# Appendix A. Body-potential lag during and after an erase ramp: a wrong solution and its repair

The hold-phase solution in Section A.2 is **wrong**. It lets the lag between drain and body settle exponentially after the ramp, whereas the model from which it starts gives a logarithm.

## A.1 Model and conventions

The polysilicon body of a vertical string is treated as one floating node at potential $V_B$, with a constant capacitance $C$ to word lines held at zero. The drain potential $V_D$ rises from zero at a constant rate $S$ for a time $t_r$ (the ramp) and then stays fixed for a time $t_h$ (the hold). Time $t$ is counted from the start of the phase under discussion. The lag is $u=V_D-V_B$, equal to $u_0$ at the start of the ramp and $u_1$ at its end.

The body is charged by the forward leakage of the drain junction, taken as

$$I(u)=I_0\,e^{u/v}, \tag{A1}$$

with constant $I_0$ and $v$. The charge balance $C\,dV_B/dt=I$ gives

$$\frac{du}{dt}=S-\frac{I_0}{C}\,e^{u/v}, \tag{A2}$$

where the term $S$ is absent during the hold.

The assumed parameters are $I_0$ = 1 fA, $v$ = 0.5 V and a reference-string capacitance $C_{\rm ref}$ = 2 fF. The tall string has the same junction and $C=2C_{\rm ref}$. The drain is ramped at 0.1 V/µs to 20 V, so that $t_r$ = 200 µs, starting from $u_0=0$. The hold lasts 500 µs. All numerical results belong to this model and refer to the tall string unless stated otherwise.

## A.2 The wrong attempt

**Ramp.** The substitution $y=e^{-u/v}$, with $dy/dt=-(y/v)\,du/dt$, makes (A2) linear:

$$\frac{dy}{dt}=-\frac{S}{v}\,y+\frac{I_0}{Cv}. \tag{A3}$$

Its solution is

$$e^{-u/v}=a+\left(e^{-u_0/v}-a\right)e^{-St/v},\qquad a=\frac{I_0}{CS}. \tag{A4}$$

Call the ramp settled when the second term is much smaller in magnitude than $a$. At $t=t_r$ their ratio is 1.7 × 10⁻¹², so the lag and the current at the end of the ramp are

$$u_1=v\ln\frac{CS}{I_0},\qquad I_1\equiv I(u_1)=CS. \tag{A5}$$

These are 6.45 V and 0.400 nA. The ramp of the reference string is settled too and ends with a lag of 6.10 V.

**Hold (wrong).** The junction passes $I_1$ at a voltage $u_1$, so the attempt treats it as a resistor through which the body finishes charging:

$$I=\frac{u}{R},\qquad R=\frac{u_1}{I_1}. \tag{W1}$$

Then $C\,du/dt=-u/R$, and

$$u_{\rm W}(t)=u_1e^{-t/\tau_R},\qquad \tau_R=RC=\frac{u_1}{S}. \tag{W2}$$

With $\tau_R$ = 64.5 µs, the lag at the end of the hold is 2.77 mV. The same formula gives 1.69 mV for the reference string.

**Wrong answer.** The body reaches the drain potential to within a few millivolts. Doubling the capacitance costs 1.1 mV, which an extra 32 µs of hold recovers.

## A.3 The symptom

The curve (W2) requires more current than the junction delivers. It needs $-C\,du_{\rm W}/dt=I_1u_{\rm W}/u_1$, while (A1) supplies $I_1e^{(u_{\rm W}-u_1)/v}$. The ratio is

$$\frac{I_{\rm needed}}{I_{\rm supplied}}=\frac{u_{\rm W}}{u_1}\,e^{(u_1-u_{\rm W})/v}. \tag{A6}$$

A solution of (A2) must keep this ratio at 1. It equals 1 at $t=0$, so a check of the initial value and slope does not expose the mistake. At $t=\tau_R$, however, the claimed lag is $u_*=u_1/e$ = 2.37 V. The curve then needs 147 pA and the junction supplies 0.115 pA, a ratio of 1280.

A charge budget confirms the contradiction without solving any equation of motion. On its way from $u_1$ to $u_*$, the lag must fall from $u_*+v$ to $u_*$. This step requires a charge $Cv$, delivered at a current no greater than $I(u_*+v)$. It therefore takes at least

$$t_{\min}=\frac{Cv}{I(u_*+v)},$$

which is 6.40 ms. This is 99 times the interval that (W2) allows for the whole descent.

## A.4 The faulty line

The fault is (W1), which freezes the ratio $u/I$ at its end-of-ramp value. When the lag falls from $u_1$ by $v$, the resistor current drops by the fraction $v/u_1$, or 7.75 %. The leakage (A1) drops by a factor $e$.

Choosing another time constant does not repair the attempt. Any curve $u_\infty+Be^{-t/\theta}$ with constants $u_\infty$, $B\neq0$ and $\theta$ has $-\dot u/\ddot u=\theta$, where dots denote time derivatives. Differentiating the hold equation $C\dot u=-I(u)$ gives instead

$$-\frac{\dot u}{\ddot u}=\frac{Cv}{I(u)}, \tag{A7}$$

which grows as the lag falls. The exponential in the ramp solution (A4) offers no support for (W2): it describes $y$ rather than $u$, and its rate $S/v$ comes from the term that is absent during the hold.

## A.5 The mended derivation

Equations (A3) to (A5) stand for the ramp. In the hold, (A3) reduces to

$$\frac{dy}{dt}=\frac{1}{\tau_0},\qquad \tau_0=\frac{Cv}{I_0}.$$

Thus $y$ grows linearly from $y_1=e^{-u_1/v}$, and

$$\boxed{u(t)=-v\ln\!\left[e^{-u_1/v}+\frac{I_0t}{Cv}\right]=u_1-v\ln\!\left(1+\frac{t}{\tau}\right)},\qquad \tau=\frac{Cv}{I_1}. \tag{A8}$$

After a settled ramp, $\tau=v/S$ = 5 µs, independent of $C$. The current is $I=Cv/(\tau+t)$, so the relaxation time (A7) equals $\tau+t$. For $t\gg\tau$, each tenfold increase of the hold time lowers the lag by $v\ln10$ = 1.15 V. The lag reaches $u_*$ after 17.4 ms, consistent with the bound of Section A.3.

**Range of validity.** Equation (A8) rests on a single body node, constant $C$, $I_0$ and $v$, and the dominance of forward leakage. To quantify the last premise, add a reverse term that makes the current vanish at zero lag, $I=I_0(e^{u/v}-1)$. In the ramp solution (A4), including $a$, this replaces $S$ by $S+I_0/C$. In the hold it gives $dy/dt=(1-y)/\tau_0$, so that

$$y=1-(1-y_1)\,e^{-t/\tau_0}. \tag{A9}$$

The ratio of reverse to forward current is $y$. Forward leakage therefore dominates for $y_1\ll1$ and $t\ll\tau_0$, where (A9) reduces to (A8). Here $\tau_0$ = 2 s, and $y$ = 2.53 × 10⁻⁴ at the end of the hold. Including the reverse term in both phases raises the final lag by 0.063 mV. Equation (A9) does have an exponential tail, $u\simeq v(1-y_1)e^{-t/\tau_0}$, but it applies for $t\gg\tau_0$, whereas the hold ends at $t/\tau_0$ = 2.50 × 10⁻⁴.

## A.6 Size of the error in the tall string

Both curves start from the same $u_1$, and (W2) underestimates the lag at each time listed.

| Hold time (µs) | Wrong lag (W2), V | Correct lag (A8), V | Underestimate, V |
|---|---|---|---|
| 5 | 5.97 | 6.10 | 0.135 |
| 50 | 2.97 | 5.25 | 2.28 |
| 200 | 0.290 | 4.59 | 4.30 |
| 500 | 0.00277 | 4.14 | 4.14 |

At the end of the hold the body stands at 15.86 V, against the claimed 20.00 V. The body of the reference string reaches 16.20 V.

The attempt also misjudges the cost of height. By (A5), doubling $C$ raises $u_1$ by $v\ln2$. Since $\tau$ is the same for both strings, (A8) carries this difference through the hold unchanged:

$$u_{\rm tall}(t)-u_{\rm ref}(t)=v\ln2. \tag{A10}$$

The penalty is 347 mV, against the claimed 1.1 mV.

To recover it by waiting, the tall string needs a hold $t_h'$ with $1+t_h'/\tau=2(1+t_h/\tau)$, that is,

$$t_h'=2t_h+\tau.$$

The extra time is 505 µs, against the claimed 32 µs. Alternatively, because $u_1$ does not depend on the duration of a settled ramp, the ramp can be extended by $(v/S)\ln2$ = 3.47 µs. This raises the final drain potential by 347 mV and brings the tall body to the potential of the reference body within the original hold time.

The plot below shows the correct lag (A8) and the wrong lag (W2) of both strings during the hold, on a logarithmic time axis, after the original ramp at 0.1 V/µs to 20 V. The two solutions agree for $t\ll\tau$, but for $t\gg\tau$ the correct curves become parallel straight lines that fall by 1.15 V per decade and stay $v\ln2$ = 347 mV apart. The wrong curves instead collapse toward zero on the scale of $\tau_R$, hiding both the remaining lag and the cost of height.

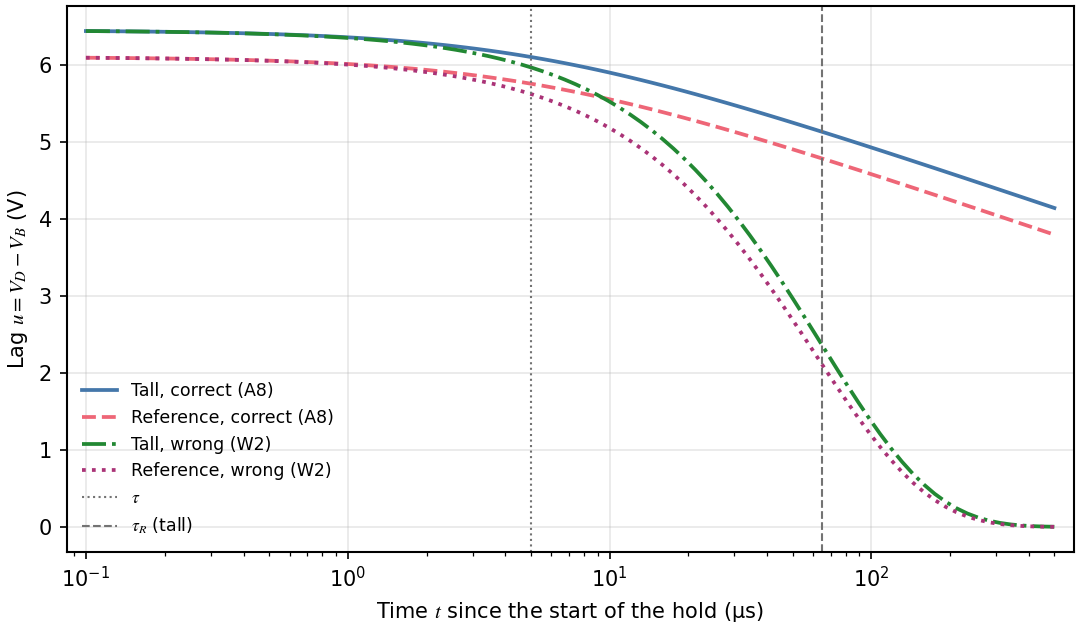

